Dear colleague,

Here is how the binding of a strongly coupled donor in CdF$_2$ scales. I assume a singly charged donor, a parabolic band of mass $m$, a continuum lattice with one LO frequency $\omega$, and zero temperature. Energies are measured from the bare band edge, with the lattice relaxed around the empty donor. Define
\begin{equation}
R_m=\frac{m e^4}{2(4\pi\epsilon_0)^2\hbar^2},\quad
s=\frac1{\varepsilon_s},\quad
\kappa=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s},\quad
g=\frac{5\kappa}{16}.
\end{equation}
By dimensional analysis, $E=R_m f(\varepsilon_s,\varepsilon_\infty,\hbar\omega/R_m)$.

\textbf{Adiabatic limit, $\hbar\omega\ll E$.} The lattice follows the mean electron density. For $\psi\propto e^{-r/a}$, the kinetic energy is $\hbar^2/2ma^2$, $\langle 1/r\rangle=1/a$, and the density's mutual repulsion integral is $5/8a$. Half of that integral, times $\kappa$, survives after paying the lattice's elastic energy. With $y=4\pi\epsilon_0\hbar^2/(me^2a)$,
\begin{equation}
E(y)/R_m=y^2-2(s+g)y .
\end{equation}
The minimum is at $y=s+g$, so the thermal energy to a bare, delocalised electron is
\begin{equation}
E_{\rm th}=R_m(s+g)^2 .
\end{equation}
Vertical ionisation leaves the lattice distorted and costs the relaxation energy $2R_mg(s+g)$ more:
\begin{equation}
E_{\rm v}=R_m(s+g)(s+3g).
\end{equation}
Both energies grow as $m$, while $a$ falls as $1/m$.

\textbf{Dielectric constants.} With $x=\varepsilon_s/\varepsilon_\infty\ge1$,
\begin{equation}
\frac{\varepsilon_\infty^2E_{\rm th}}{R_m}=\left(\frac{5+11/x}{16}\right)^2,\qquad
\frac{E_{\rm v}}{E_{\rm th}}=\frac{15+1/x}{5+11/x}.
\end{equation}
Whichever constant you vary, the first expression tends to $1-\frac{11}{8}(x-1)$ near $x=1$ and to $\frac{25}{256}(1+\frac{22}{5x})$ at large $x$. The ratio tends to $1+\frac58(x-1)$ and $3-\frac{32}{5x}$. The crossover $s=g$ lies at $x=21/5$, where $E_{\rm v}=2E_{\rm th}$.

\textbf{Phonon energy.} About a stable minimum of the full functional, the modes soften to $\omega\sqrt{1-k_i}$, with $0\le k_i<1$ independent of $\omega$. The leading correction to the energy is therefore $\frac12\hbar\omega\sum_i(\sqrt{1-k_i}-1)\le0$, linear in $\hbar\omega$.

For $\hbar\omega\gg R_m$, the coupling $\alpha=\kappa\sqrt{R_m/\hbar\omega}$ is small. Second-order perturbation theory for a free electron of momentum $p$, with $u^2=p^2/2m\hbar\omega$, gives
\begin{equation}
\frac{\Delta E}{\hbar\omega}=-\frac{\alpha}{\pi}\int_0^\infty\!dk\int_{-1}^{1}\!\frac{dw}{1+k^2-2kuw}
=-\alpha\left(1+\frac{u^2}{6}+\dots\right).
\end{equation}
The mass becomes $m(1+\alpha/6)$, and the binding below the polaron edge is $R_ms^2(1+\alpha/6)$. Equating the leading total energies, $\alpha\hbar\omega+R_ms^2=R_m(s+g)^2$, puts the crossover at
\begin{equation}
\hbar\omega_c=R_m\left[\tfrac{5}{16}(2s+g)\right]^2 .
\end{equation}
At fixed $\omega$, the crossover mass is $m\,\omega/\omega_c$.

\textbf{Numbers.} Rakita (2019) lists $\varepsilon_s=8.1$ and $\varepsilon_\infty=2.4$ at 300 K. I assume $m=0.5\,m_0$ ($m_0$ is the free-electron mass) and $\hbar\omega=50$ meV, so the energies below are the model's.

\begin{center}
\begin{tabular}{ll}
$x$ & 3.38\\
$a$ & 0.492 nm\\
$R_ms^2$ & 0.104 eV\\
$E_{\rm th}$ & 0.315 eV\\
Relaxation energy & 0.268 eV\\
$E_{\rm v}$ & 0.583 eV\\
$\alpha$ & 3.42\\
$\hbar\omega_c$ & 76.1 meV\\
Crossover mass & 0.328 $m_0$
\end{tabular}
\end{center}

Here $x<21/5$, so the donor's static attraction outweighs self-trapping, and $\omega<\omega_c$ places the model on the adiabatic side.

The energy below the bare band edge is plotted against the band mass in both limits, with $\varepsilon_s=8.1$, $\varepsilon_\infty=2.4$ and $\hbar\omega=50$ meV held fixed. The adiabatic estimate grows in proportion to $m$ and the weak-coupling one more slowly, so the adiabatic estimate is the larger above the crossover at 0.328 $m_0$.

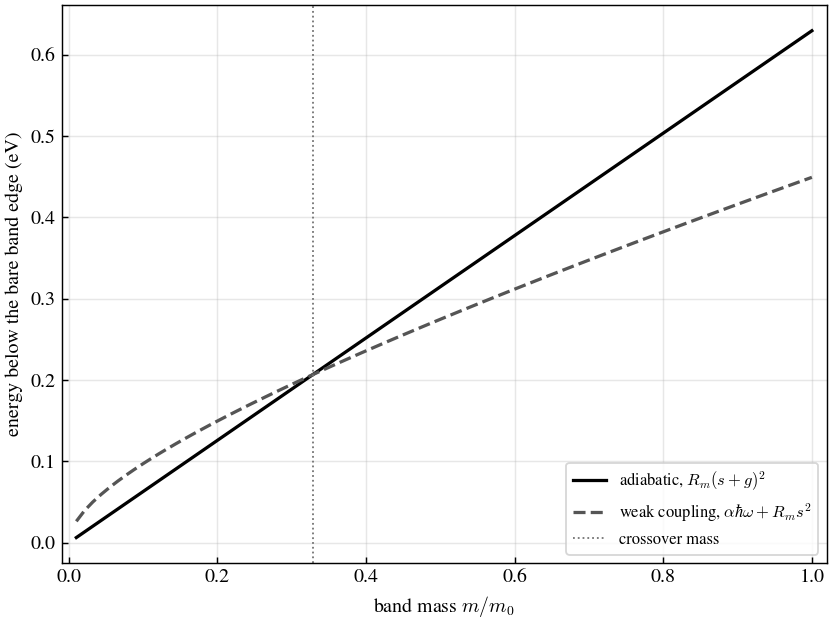

When you compare a thermal activation energy, check the final state. A free carrier that dresses itself lowers the threshold by its polaron energy. The adiabatic estimate of that energy is $R_mg^2=0.0571$ eV; the weak-coupling estimate, $\alpha\hbar\omega=0.171$ eV, is larger. Subtracting the larger one leaves 0.144 eV.